# Germanium between chloride gas and SiGe solid: a one-site model

## Problem

A crystal $\mathrm{Si}_{1-x}\mathrm{Ge}_x$, where $x$ is the atom fraction of germanium, exchanges atoms with a gas through the reaction

$$\mathrm{Ge(s)+SiCl_2(g)\rightleftharpoons Si(s)+GeCl_2(g)}\tag{1}$$

with equilibrium constant $K$.

- **(a)** Reduce the action of the gas on the crystal to one parameter.
- **(b)** Solve the model of one lattice site with four given neighbours.
- **(c)** Impose random occupation and find the relation between $x$ and the partial pressures.
- **(d)** Compare it with the general law for a regular solution, and take the ideal limit.
- **(e)** Find the condition under which a given gas fixes a single composition.
- **(f)** Evaluate the results for a germanium-rich alloy.
- **(g)** Use a two-site cell to show what the premise of random occupation contributes.

**Data.** The alloy has $x$ = 0.9 at 600 °C, that is $T$ = 873.15 K. The constant $K$ = 2 and the regular-solution parameter $W$ = 4 kJ/mol are assumed parameters of a model alloy. All numerical results below belong to this model.

## Premises and conventions

1. The gas is ideal. It is a reservoir with fixed temperature and fixed partial pressures $p_{\mathrm{SiCl_2}}$ and $p_{\mathrm{GeCl_2}}$.
2. The crystal is unstrained and has a fixed number of sites on the diamond lattice. Each site holds one Si or one Ge atom, has four nearest neighbours and is in exchange equilibrium with the gas.
3. The Gibbs energy of a given arrangement of atoms is a sum of nearest-neighbour bond terms. Each term depends on the two atoms of the bond and is independent of $x$.
4. Occupation is random: the sites hold Ge independently of one another, each with the same probability $x$. Equilibrium is the state of least Gibbs energy among these distributions.

Premise 4 enters in part (c) and is lifted in part (g). Energies are molar, so Boltzmann factors contain $RT$, with $R$ the gas constant. The standard states are the pure crystals, with molar Gibbs energies $g_{\mathrm{Si}}$ and $g_{\mathrm{Ge}}$, and the ideal gases at a pressure $p^\circ$.

## (a) The gas as one parameter

Each dichloride $i$ has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$. The constant of reaction (1), read from left to right, is defined by

$$-RT\ln K=g_{\mathrm{Si}}+\mu^\circ_{\mathrm{GeCl_2}}-g_{\mathrm{Ge}}-\mu^\circ_{\mathrm{SiCl_2}}.\tag{2}$$

Replacing a Si atom of the crystal by a Ge atom runs reaction (1) backwards: the gas loses one $\mathrm{GeCl_2}$ and gains one $\mathrm{SiCl_2}$. Between pure solids this replacement changes the Gibbs energy by

$$g_{\mathrm{Ge}}-g_{\mathrm{Si}}+\mu_{\mathrm{SiCl_2}}-\mu_{\mathrm{GeCl_2}}=-RT\ln\lambda,\tag{3}$$

where Eq. (2) gives

$$\lambda=\frac{r}{K},\qquad r=\frac{p_{\mathrm{GeCl_2}}}{p_{\mathrm{SiCl_2}}}.$$

The standard pressure cancels because each side of reaction (1) contains one gas molecule. The gas therefore acts on the composition through the single number $\lambda$.

The same parameter serves when the gas also contains hydrogen and hydrogen chloride. For M = Si or Ge, the reaction $\mathrm{M(s)+2\,HCl\rightleftharpoons MCl_2+H_2}$ has the constant

$$K_{\mathrm M}=\frac{p_{\mathrm{MCl_2}}\,p_{\mathrm{H_2}}}{a_{\mathrm M}\,p_{\mathrm{HCl}}^2},$$

with $a_{\mathrm M}$ the activity of M in the solid. Reaction (1) is the germanium reaction minus the silicon reaction. Hence $K=K_{\mathrm{Ge}}/K_{\mathrm{Si}}$, and the pressures of $\mathrm{H_2}$ and HCl cancel from its equilibrium condition.

## (b) One site with two states

A site needs two states to have a variable composition, so the smallest model is one site that holds either Si or Ge. Let $m$ of its four neighbours be Ge and $4-m$ be Si, and hold them fixed.

Call the bond terms $\varepsilon_{\mathrm{SiSi}}$, $\varepsilon_{\mathrm{GeGe}}$ and $\varepsilon_{\mathrm{SiGe}}$. Each bond is shared by two atoms, so a crystal has two bonds per site, and $g_{\mathrm{Si}}=2\varepsilon_{\mathrm{SiSi}}$, $g_{\mathrm{Ge}}=2\varepsilon_{\mathrm{GeGe}}$. Define

$$w=\varepsilon_{\mathrm{SiGe}}-\tfrac12\left(\varepsilon_{\mathrm{SiSi}}+\varepsilon_{\mathrm{GeGe}}\right),\qquad W=4w,\qquad u=\frac{W}{RT}.\tag{4}$$

A positive $w$ means that an unlike bond costs more than the mean of the two like bonds. Part (d) shows that this $W$ is the regular-solution parameter.

The four bonds of the site contribute, in its two states,

$$E_{\mathrm{Si}}=(4-m)\,\varepsilon_{\mathrm{SiSi}}+m\,\varepsilon_{\mathrm{SiGe}},\qquad E_{\mathrm{Ge}}=(4-m)\,\varepsilon_{\mathrm{SiGe}}+m\,\varepsilon_{\mathrm{GeGe}}.$$

Eliminating $\varepsilon_{\mathrm{SiGe}}$ with Eq. (4) gives

$$E_{\mathrm{Ge}}-E_{\mathrm{Si}}=g_{\mathrm{Ge}}-g_{\mathrm{Si}}+(4-2m)\,w.$$

The last term counts unlike bonds: the replacement creates $4-m$ of them and removes $m$. Adding the change of the gas and using Eq. (3), we obtain the spacing of the two levels,

$$\Delta_m=-RT\ln\lambda+W\left(1-\frac m2\right).\tag{5}$$

With the Si state as zero, the partition function is $1+e^{-\Delta_m/RT}$. The probability $P_m$ of the Ge state is $e^{-\Delta_m/RT}$ divided by this sum, so the odds of Ge against Si are

$$\frac{P_m}{1-P_m}=\lambda\exp\left[-u\left(1-2\,\frac m4\right)\right].\tag{6}$$

Here $m/4$ is the germanium fraction of the neighbour shell. Each additional Ge neighbour multiplies the odds by $e^{u/2}$. At $m=2$ the replacement leaves the number of unlike bonds unchanged, and the odds equal $\lambda$.

## (c) Random occupation

By premise 4 the number of Ge neighbours has the binomial distribution

$$B_m=\binom4m x^m(1-x)^{4-m},\qquad \sum_{m=0}^4 mB_m=4x.$$

Give the central site a Ge probability $q$, for the moment distinct from $x$. Independence means that $q$ is the same for every $m$. The mean energy of the site relative to its Si state is then $q\bar\Delta$, where $\bar\Delta$ is the average of Eq. (5). Since that equation is linear in $m$,

$$\bar\Delta=\sum_{m=0}^4B_m\Delta_m=-RT\ln\lambda+W(1-2x).\tag{7}$$

The entropies of independent sites add. The part of the total Gibbs energy that depends on $q$ is therefore

$$\phi(q)=q\bar\Delta+RT\left[q\ln q+(1-q)\ln(1-q)\right],$$

with derivative

$$\phi'(q)=\bar\Delta+RT\ln\frac{q}{1-q}.$$

A change of $x$ changes the probabilities of all sites together, and every site contributes the same derivative. The total Gibbs energy is thus stationary in $x$ when $\phi'(q)=0$ at $q=x$. Inserting Eq. (7) and $\lambda=r/K$ gives the **distribution law**

$$\boxed{\;\frac{x}{1-x}=\frac{p_{\mathrm{GeCl_2}}}{K\,p_{\mathrm{SiCl_2}}}\exp\left[-\frac{W(1-2x)}{RT}\right]\;}\tag{8}$$

This is Eq. (6) with the local fraction $m/4$ replaced by its mean $x$. No expansion in $W$ was made, so Eq. (8) holds for any $W$ under premises 1 to 4.

Because the logarithm of Eq. (6) is $-\Delta_m/RT$, the law can also be written

$$\frac{x}{1-x}=\prod_{m=0}^4\left(\frac{P_m}{1-P_m}\right)^{B_m}.\tag{9}$$

The odds of the alloy are the weighted geometric mean of the five local odds.

## (d) Comparison with the general statement

A regular solution is defined, without reference to a lattice, by an ideal entropy of mixing and a molar excess Gibbs energy $Wx(1-x)$. For amounts $n_{\mathrm{Si}}$ and $n_{\mathrm{Ge}}$, with $x=n_{\mathrm{Ge}}/(n_{\mathrm{Si}}+n_{\mathrm{Ge}})$,

$$G=n_{\mathrm{Si}}\left[g_{\mathrm{Si}}+RT\ln(1-x)\right]+n_{\mathrm{Ge}}\left[g_{\mathrm{Ge}}+RT\ln x\right]+W\frac{n_{\mathrm{Si}}n_{\mathrm{Ge}}}{n_{\mathrm{Si}}+n_{\mathrm{Ge}}}.$$

Differentiation with respect to each amount, the other being held fixed, gives

$$\mu_{\mathrm{Ge}}=g_{\mathrm{Ge}}+RT\ln x+W(1-x)^2,\qquad \mu_{\mathrm{Si}}=g_{\mathrm{Si}}+RT\ln(1-x)+Wx^2.$$

The activities, defined by $\mu_{\mathrm M}=g_{\mathrm M}+RT\ln a_{\mathrm M}$, are $a_{\mathrm{Ge}}=\gamma_{\mathrm{Ge}}x$ and $a_{\mathrm{Si}}=\gamma_{\mathrm{Si}}(1-x)$, with

$$\gamma_{\mathrm{Ge}}=e^{u(1-x)^2},\qquad\gamma_{\mathrm{Si}}=e^{ux^2}.\tag{10}$$

The law of mass action for reaction (1) reads

$$K=\frac{a_{\mathrm{Si}}\,p_{\mathrm{GeCl_2}}}{a_{\mathrm{Ge}}\,p_{\mathrm{SiCl_2}}}=r\,\frac{1-x}{x}\,e^{u\left[x^2-(1-x)^2\right]}.\tag{11}$$

Since $x^2-(1-x)^2=-(1-2x)$, solving for $x/(1-x)$ returns Eq. (8). The one-site model and the general statement agree at every composition and temperature.

The two meanings of $W$ agree as well. In the model a bond is unlike with probability $2x(1-x)$, and there are two bonds per site. The excess Gibbs energy is therefore $4w\,x(1-x)$, which is $Wx(1-x)$ by Eq. (4). The exponential in Eq. (8) is $\gamma_{\mathrm{Si}}/\gamma_{\mathrm{Ge}}$ in the general statement; in the model it is the Boltzmann factor of the mean net number of unlike bonds created, $4(1-2x)$.

**Ideal limit.** For $W=0$ both activity coefficients equal 1, the five spacings $\Delta_m$ coincide, and

$$x_{\mathrm{id}}=\frac{\lambda}{1+\lambda}=\frac{p_{\mathrm{GeCl_2}}}{p_{\mathrm{GeCl_2}}+K\,p_{\mathrm{SiCl_2}}}.\tag{12}$$

**Sign of the correction.** For $W>0$ the exponential in Eq. (8) exceeds 1 when $x>\tfrac12$ and is below 1 when $x<\tfrac12$. In a given gas the majority component of the solid is thus enriched beyond its ideal fraction.

## (e) Uniqueness and response

Per mole of sites, and measured from the pure Si crystal, the Gibbs energy $\psi$ of crystal and gas together obeys

$$\frac{\psi}{RT}=-x\ln\lambda+u\,x(1-x)+x\ln x+(1-x)\ln(1-x).\tag{13}$$

Its derivative is $\psi'/RT=f(x)-\ln\lambda$, where

$$f(x)=\ln\frac{x}{1-x}+u(1-2x),\qquad f'(x)=\frac{1}{x(1-x)}-2u.$$

Equation (8) is the condition $f(x)=\ln\lambda$. The function $f$ runs from $-\infty$ at $x\to0$ to $+\infty$ at $x\to1$. Because $x(1-x)\le\tfrac14$, its slope is at least $4-2u$. Hence for

$$W<2RT\tag{14}$$

$f$ increases throughout, each gas ratio gives one composition, and that composition is the minimum of the convex function $\psi$. For $W>2RT$ the slope at $x=\tfrac12$ is negative, and at $\lambda=1$ the root $x=\tfrac12$ is a maximum of $\psi$ lying between two minima.

Under condition (14), differentiating $f(x)=\ln r-\ln K$ at fixed temperature gives the response of the solid to the gas:

$$\frac{dx}{d\ln r}=\frac{x(1-x)}{1-2u\,x(1-x)}.\tag{15}$$

The gas ratio needed for a prescribed solid follows from Eq. (8) in closed form:

$$r=K\,\frac{x}{1-x}\,e^{u(1-2x)}.\tag{16}$$

For the opposite task, finding $x$ from $r$, write Eq. (8) as the fixed-point equation

$$x=\Phi(x),\qquad\Phi(x)=\frac{1}{1+\lambda^{-1}e^{u(1-2x)}}.\tag{17}$$

The slope $\Phi'=2u\,\Phi(1-\Phi)$ has magnitude at most $|u|/2$. For $|u|<2$ the map is therefore a contraction of the interval from 0 to 1, and by the Banach fixed-point theorem its iteration converges from any starting composition.

## (f) Numbers for the germanium-rich alloy

**Scales.** At the given temperature $RT$ = 7.26 kJ/mol. The assumed $W$ corresponds to $w$ = 1 kJ/mol and $u$ = 0.551. Condition (14) holds above $W/2R$ = 241 K, so the composition is unique at the given temperature.

**Gas ratio.** The odds of the solid are $x/(1-x)$ = 9, and the exponential in Eq. (8) is 1.554. Their quotient is $\lambda$ = 5.792. The required gas ratio is therefore

**$p_{\mathrm{GeCl_2}}/p_{\mathrm{SiCl_2}}$ = 11.58.**

The germanium fraction of the two dichlorides is $y=r/(1+r)$ = 0.921.

**The five surroundings.** With this $\lambda$, Eqs. (5) and (6) give the following values.

| $m$ | $B_m$ | $\Delta_m/RT$ | $P_m/(1-P_m)$ | $P_m$ |
|---|---|---|---|---|
| 0 | 0.0001 | -1.205 | 3.338 | 0.7695 |
| 1 | 0.0036 | -1.481 | 4.397 | 0.8147 |
| 2 | 0.0486 | -1.756 | 5.792 | 0.8528 |
| 3 | 0.2916 | -2.032 | 7.629 | 0.8841 |
| 4 | 0.6561 | -2.307 | 10.048 | 0.9095 |

The weighted mean of the third column is $\bar\Delta/RT$ = -2.197. The weighted geometric mean of the fourth is 9.000, equal to $x/(1-x)$ as Eq. (9) requires. The weighted arithmetic mean of the last column is 0.8990, which is below $x$. That average lets the site respond to each surrounding separately and so departs from premise 4.

**Check by activities.** Equation (10) gives $\gamma_{\mathrm{Ge}}$ = 1.0055 and $\gamma_{\mathrm{Si}}$ = 1.5625, so that $a_{\mathrm{Ge}}$ = 0.9050 and $a_{\mathrm{Si}}$ = 0.1563. Equation (11) then yields $r=Ka_{\mathrm{Ge}}/a_{\mathrm{Si}}$ = 11.58, the one-site value. The ratio $\ln\gamma_{\mathrm{Si}}/\ln\gamma_{\mathrm{Ge}}=x^2/(1-x)^2$ is 81, so the correction comes mainly from the dilute silicon.

**Comparison with the ideal solution.** An ideal solid of the same composition would need the larger ratio $r$ = 18.0. In the gas with $r$ = 11.58, Eq. (12) gives $x_{\mathrm{id}}$ = 0.8528. The ideal silicon fraction is thus 1.47 times that of the regular solution. Starting from $x_{\mathrm{id}}$, the iteration of Eq. (17) gives 0.89522, 0.89952 and 0.89995, approaching the prescribed composition from below.

**Distribution coefficient.** Define $D$ as the Ge/Si ratio of the solid divided by that of the dichlorides. By Eq. (8),

$$D=\frac{x/(1-x)}{r}=\frac{e^{u(2x-1)}}{K}.$$

Here $D$ = 0.777, against the ideal value $1/K$ = 0.500. For $u>0$, $D$ increases with $x$ towards $e^u/K$ = 0.867, which is below 1. With the assumed parameters the solid is therefore poorer in germanium than the dichloride mixture at every alloy composition.

**Response.** Equation (15) gives $dx/d\ln r$ = 0.0999, larger than the value $x(1-x)$ = 0.0900 of an ideal solid of the same composition.

## (g) The two-site cell

Take the primitive cell of the diamond lattice, with two sites and periodic boundaries. All four neighbours of one site are images of the other, so the cell has four bonds, each joining the same pair. Equations (3) and (4) give its four states, with $b=e^{-u}$:

| State | Number of states | Gibbs energy, gas included | Boltzmann weight |
|---|---|---|---|
| Si, Si | 1 | $0$ | $1$ |
| Si, Ge or Ge, Si | 2 | $W-RT\ln\lambda$ | $\lambda b$ |
| Ge, Ge | 1 | $-2RT\ln\lambda$ | $\lambda^2$ |

**With premise 4.** The three rows have the total probabilities $(1-x)^2$, $2x(1-x)$ and $x^2$. The mean energy per site is $Wx(1-x)-xRT\ln\lambda$, and the entropy per site is that of ideal mixing. The Gibbs energy per site is Eq. (13), so the cell reproduces Eq. (8).

**Without premise 4.** The states now take their Boltzmann weights, with the sum $Z=1+2\lambda b+\lambda^2$. The mean germanium fraction is $x=(\lambda b+\lambda^2)/Z$, and therefore

$$\frac{x}{1-x}=\lambda\,\frac{\lambda+b}{1+\lambda b}.\tag{18}$$

The probability of two Ge atoms differs from its independent value by

$$\frac{\lambda^2}{Z}-x^2=\frac{\lambda^2(1-b^2)}{Z^2}.$$

This difference vanishes for $W=0$, where Eq. (18) reduces to the ideal law (12). It is positive for $W>0$, so like atoms are then correlated.

To solve Eq. (18) for the gas, put $s=x/(1-x)$ and rearrange it to $\lambda-s/\lambda=b(s-1)$. The substitution $\lambda=\sqrt s\,e^\theta$ gives

$$\sinh\theta=e^{-u}\sinh\theta_0,\qquad\theta_0=\tfrac12\ln s,\qquad\tanh\theta_0=2x-1.\tag{19}$$

Differentiating the first relation at fixed $x$ yields $d\theta/du=-\tanh\theta$, and then $d^2\theta/du^2=\tanh\theta\,(1-\tanh^2\theta)$. At $u=0$ these derivatives are $1-2x$ and $4x(1-x)(2x-1)$. Taylor's theorem gives

$$\ln\lambda=\ln\frac{x}{1-x}+u(1-2x)+2u^2x(1-x)(2x-1)+O(u^3).\tag{20}$$

The first two terms are $f(x)$, the distribution law (8). The correlated cell thus agrees with the regular solution through first order in $W/RT$, and premise 4 removes the terms of second and higher order.

For the given data Eq. (19) yields $\lambda$ = 6.089 and $r$ = 12.18, which is 5.1 % above the regular-solution ratio 11.58. The difference in $\ln\lambda$ between the correlated cell and the regular solution is 0.0501, of which the second-order term of Eq. (20) supplies 0.0437.

The germanium fraction $x$ runs from pure silicon to pure germanium in the figure, which shows the distribution coefficient $D$ at 600 °C for $K$ = 2 and $W$ = 4 kJ/mol. In both the regular solution and the correlated cell, $D$ rises from $e^{-u}/K$ = 0.288 to $e^{u}/K$ = 0.867 and crosses the ideal value $1/K$ at $x=\tfrac12$. The two curves meet there and at both ends; elsewhere the correlation of like atoms moves $D$ slightly towards the ideal value.

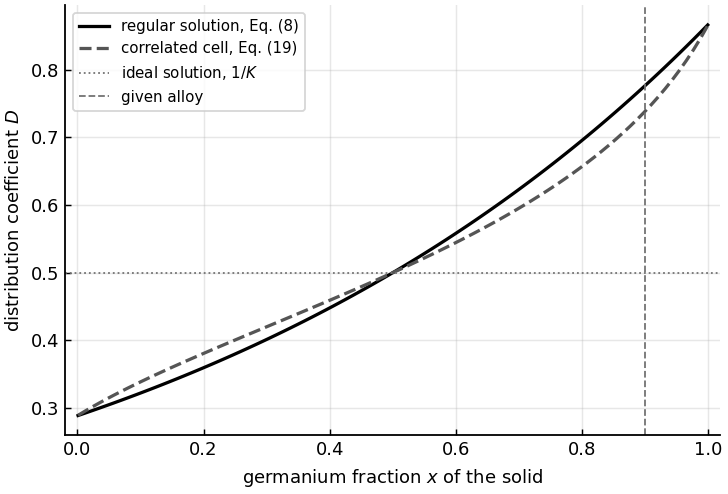

